**Exit temperature of narrow vertical channels between memory modules**

Dear Clara,

The air between your memory modules is driven by its height-averaged temperature rise. If the exit rise is put in its place, the predicted exit temperature rise comes out too low by a factor $\sqrt2$. Below I first make that mistake openly, then show how a pressure check exposes it, and then repair it.

## Model and conventions

Two neighbouring modules form a vertical channel of clear gap $S$ and height $L$. Each of the two walls delivers the same uniform flux $q$ to the gas, so $q$ counts the heat per area of one wall and excludes whatever leaves by radiation. The height $z$ runs upwards from the inlet at $z=0$ to the exit at $z=L$, and $y$ runs across the gap.

The premises are these:

- The flow is steady, laminar, two-dimensional and fully developed, with mean velocity $U$.
- The gas properties are constant, except that the density in the weight term is $\rho(1-\beta\theta)$. Here $\theta$ is the temperature rise above the ambient gas, which is also the inlet gas.
- Heat conduction along $z$, acceleration of the gas and losses at the two openings are left out.
- Both openings are at the pressure of the still ambient gas at their own height.
- The channel is narrow, in the sense that temperature differences across the gap are small against the exit rise. One value $\theta(z)$ then describes gas and wall at each height.

I write $\nu=\mu/\rho$ for the kinematic viscosity, $k$ for the conductivity, $c_p$ for the specific heat and $\alpha=k/(\rho c_p)$ for the thermal diffusivity. The exit rise is $\Delta T=\theta(L)$, and the exit-based Nusselt number is

$$\mathrm{Nu}=\frac{qS}{k\,\Delta T}.$$

For your stack I take $S=$ 3 mm, $L=$ 30 mm, $q=$ 50 W/m² and an inlet at 300 K, with $g=$ 9.81 m/s². The air is represented by a model gas with assumed properties: $k=$ 0.026 W/(m K), $\nu=$ 16 mm²/s, $\alpha=$ 22 mm²/s and $\rho=$ 1.2 kg/m³. It is treated as ideal, so $\beta=1/T$ at the inlet temperature. The numbers below are results of this model.

## The attempt, which is wrong

**This section contains an error and ends in a wrong formula.**

*Step 1, energy.* The two walls together supply $2qL$ per unit width, and the gas carries it out at the top:

$$2qL=\rho c_p S U\,\Delta T
\quad\Longrightarrow\quad
U=\frac{2\alpha qL}{kS\,\Delta T}.$$

*Step 2, friction.* Poiseuille flow between parallel plates needs a driving force per volume of $12\mu U/S^2$.

*Step 3, buoyancy.* The heated gas is lighter than the ambient gas by $\rho\beta\Delta T$, so

$$\frac{12\mu U}{S^2}=\rho g\beta\,\Delta T
\quad\Longrightarrow\quad
U=\frac{g\beta S^2\Delta T}{12\nu}.$$

*Step 4, elimination of $U$.* Equating the two velocities gives

$$\Delta T^2=\frac{24\,\alpha\nu qL}{k g\beta S^3},
\qquad
\mathrm{Nu}=\left[\frac{g\beta qS^5}{24\,\alpha\nu kL}\right]^{1/2}
\quad\textbf{(wrong)}.$$

For your stack this predicts an exit rise of 23.5 K.

## The symptom

The units are right, and so is the scaling $\Delta T\propto q^{1/2}$. The trouble shows when you follow the pressure up the channel.

Let $p'$ be the pressure in the channel minus the pressure of the still ambient gas at the same height. Its gradient is the local buoyancy minus the friction:

$$\frac{dp'}{dz}=\rho g\beta\,\theta(z)-\frac{12\mu U}{S^2}.$$

The flux is uniform, so the gas warms linearly, $\theta(z)=\Delta T\,z/L$. Insert the friction from step 3 and start from $p'(0)=0$:

$$p'(L)=\int_0^L\rho g\beta\,\Delta T\left(\frac zL-1\right)dz=-\tfrac12\,\rho g\beta\,\Delta T\,L .$$

The gas would arrive at the top opening below ambient pressure, by 0.0138 Pa in your stack. That contradicts the premise that the opening is at ambient pressure. The missing pressure is half of the whole friction drop $\rho g\beta\Delta T L$, so the attempt has found half of the driving it needs.

## The faulty line

The fault is in step 3:

$$\frac{12\mu U}{S^2}=\rho g\beta\,\Delta T .$$

The right-hand side treats the entire column as if it were as warm as its top. The gas at the inlet has no temperature rise and contributes no buoyancy. The gas at mid-height contributes half of what the gas at the exit does. What drives the flow is the weight deficit of the whole column, and that contains the height average

$$\bar\theta=\frac1L\int_0^L\Delta T\,\frac zL\,dz=\frac{\Delta T}{2}.$$

Step 1 does need the full exit rise, because the heat leaves with the gas at the top. The two balances therefore call for two different temperatures.

## The mended derivation

**Velocity profile.** The vertical force balance on the gas is

$$\mu\frac{d^2u}{dy^2}=\frac{dp'}{dz}-\rho g\beta\,\theta(z).$$

The left side depends on $y$ alone and the right side on $z$ alone, so both equal a constant, which I call $-G$. With $u=0$ at both walls,

$$u=\frac{G}{2\mu}\,y(S-y),\qquad U=\frac1S\int_0^S u\,dy=\frac{GS^2}{12\mu}.$$

Hence $G=12\mu U/S^2$, which is the friction term used above.

**Temperature along the channel.** A slice of height $dz$ receives $2q\,dz$ per unit width:

$$\rho c_pSU\frac{d\theta}{dz}=2q
\quad\Longrightarrow\quad
\theta(z)=\frac{2\alpha q}{kSU}\,z=\Delta T\,\frac zL .$$

**Pressure condition.** Integrate $dp'/dz=\rho g\beta\theta-G$ from inlet to exit and demand $p'=0$ at both ends:

$$0=\tfrac12\rho g\beta\,\Delta T\,L-\frac{12\mu UL}{S^2}
\quad\Longrightarrow\quad
U=\frac{g\beta S^2\Delta T}{24\nu}.$$

**Elimination of $U$.** Together with $U=2\alpha qL/(kS\Delta T)$ this gives

$$\Delta T=\left[\frac{48\,\alpha\nu qL}{kg\beta S^3}\right]^{1/2},$$

and therefore

$$\boxed{\;\mathrm{Nu}=\frac{qS}{k\,\Delta T}=\left[\frac{g\beta qS^5}{48\,\alpha\nu kL}\right]^{1/2}\;}$$

At fixed geometry and gas properties, both $\Delta T$ and $U$ grow as $q^{1/2}$. Doubling the flux raises the exit temperature rise by a factor $\sqrt2$, because the warmer column also pulls more gas through.

**Pressure check.** With the mended velocity the pressure difference is

$$p'(z)=-\rho g\beta\,\Delta T\,\frac{z(L-z)}{2L}.$$

It vanishes at both openings and is negative in between. In the lower half friction exceeds the local buoyancy and $p'$ falls. In the upper half buoyancy exceeds friction and $p'$ recovers.

The mended pressure difference returns to zero at the top opening, whereas that of the wrong attempt falls all the way up and ends below ambient. The figure shows both along the channel for your stack, with $S=$ 3 mm, $L=$ 30 mm, $q=$ 50 W/m² and an inlet at 300 K, each curve with its own exit rise $\Delta T$.

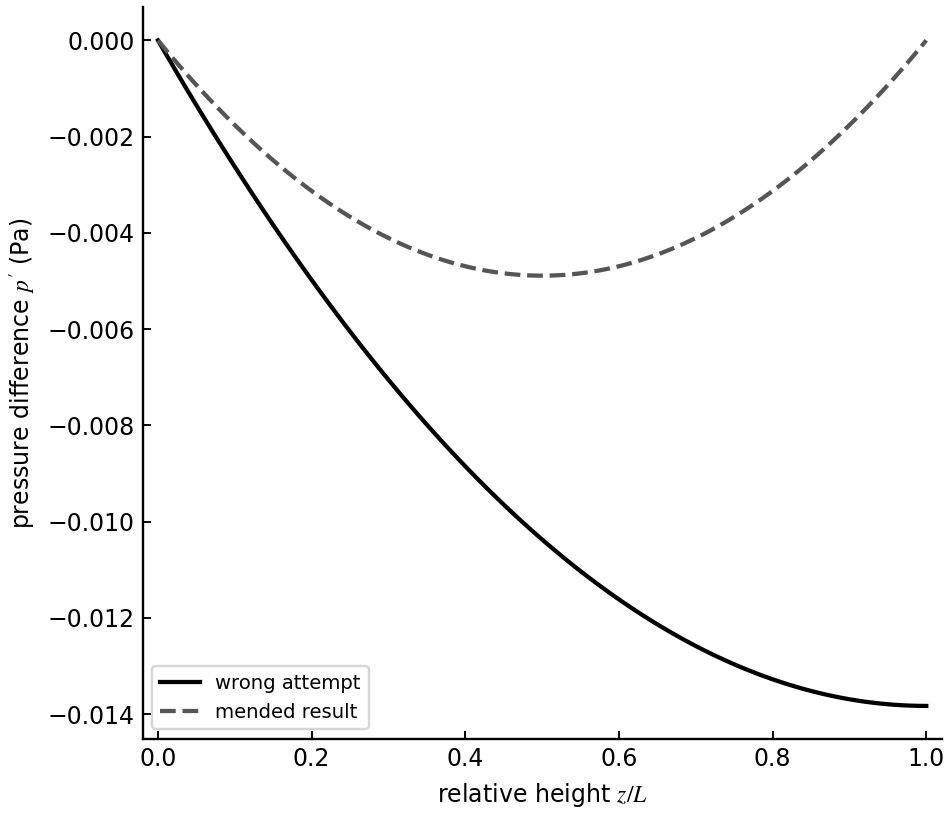

**Power check.** Per unit width, buoyancy does work on the moving gas at the rate

$$\int_0^L\rho g\beta\,\theta\,US\,dz=\tfrac12\rho g\beta\,\Delta T\,USL,$$

while viscosity dissipates

$$L\int_0^S\mu\left(\frac{du}{dy}\right)^2dy=\frac{12\mu U^2L}{S}.$$

Setting the two equal returns $U=g\beta S^2\Delta T/(24\nu)$. In the wrong attempt the dissipation would be twice the power supplied.

**The narrow-channel premise.** With the parabolic profile and $\eta=y/S$, the difference $D$ between wall and gas temperature obeys

$$\frac{d^2D}{d\eta^2}=-12\,\frac{qS}{k}\,\eta(1-\eta),\qquad D(0)=0,\quad D'(0)=\frac{qS}{k},$$

with the solution

$$D=\frac{qS}{k}\left(\eta-2\eta^3+\eta^4\right).$$

This curve is concave and symmetric about the midplane, so its largest value is $D(1/2)=\tfrac{5}{16}\,qS/k$. Relative to the exit rise that is $\tfrac{5}{16}\mathrm{Nu}$, which goes to zero as $S^{5/2}$ when the gap shrinks with all else fixed. In your stack it amounts to 1.80 K, which is less than the error caused by the slip.

## The size of the error in your stack

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Exit rise $\Delta T$ (K) | 23.5 | 33.2 |
| Mean velocity $U$ (mm/s) | 36.0 | 25.5 |
| Nusselt number | 0.246 | 0.174 |

The slip lowers the predicted exit rise by 9.73 K, or 29.3 percent of the mended value. The factor is $\sqrt2$ and not 2 because the energy balance responds. A weaker drive slows the gas, the slower gas gets warmer, and the extra warmth restores part of the drive.

The error can reverse a design decision. Suppose the exit rise may not exceed 30 K. The wrong formula passes your stack at its present gap, and the mended one rejects it. Two of the ways to meet the limit are:

- **Lower the flux.** At the present gap the permitted flux is
$$q_{\max}=\frac{kg\beta S^3\Delta T_{\max}^2}{48\,\alpha\nu L},$$
which is 40.8 W/m². The wrong formula would permit 81.5 W/m², twice as much. At that flux the mended exit rise is 42.4 K.
- **Widen the gap.** At the present flux the smallest permitted gap is
$$S_{\min}=\left[\frac{48\,\alpha\nu qL}{kg\beta\,\Delta T_{\max}^2}\right]^{1/3},$$
which is 3.21 mm. The wrong formula would let you close the gap to 2.55 mm.

When you test this on the bench, plot $\log\Delta T$ against $\log q$. Both formulas give a straight line of slope $1/2$, so the slope cannot tell them apart. The vertical offset can: the mended line lies higher by $\tfrac12\log 2$.

Yours,
Henrik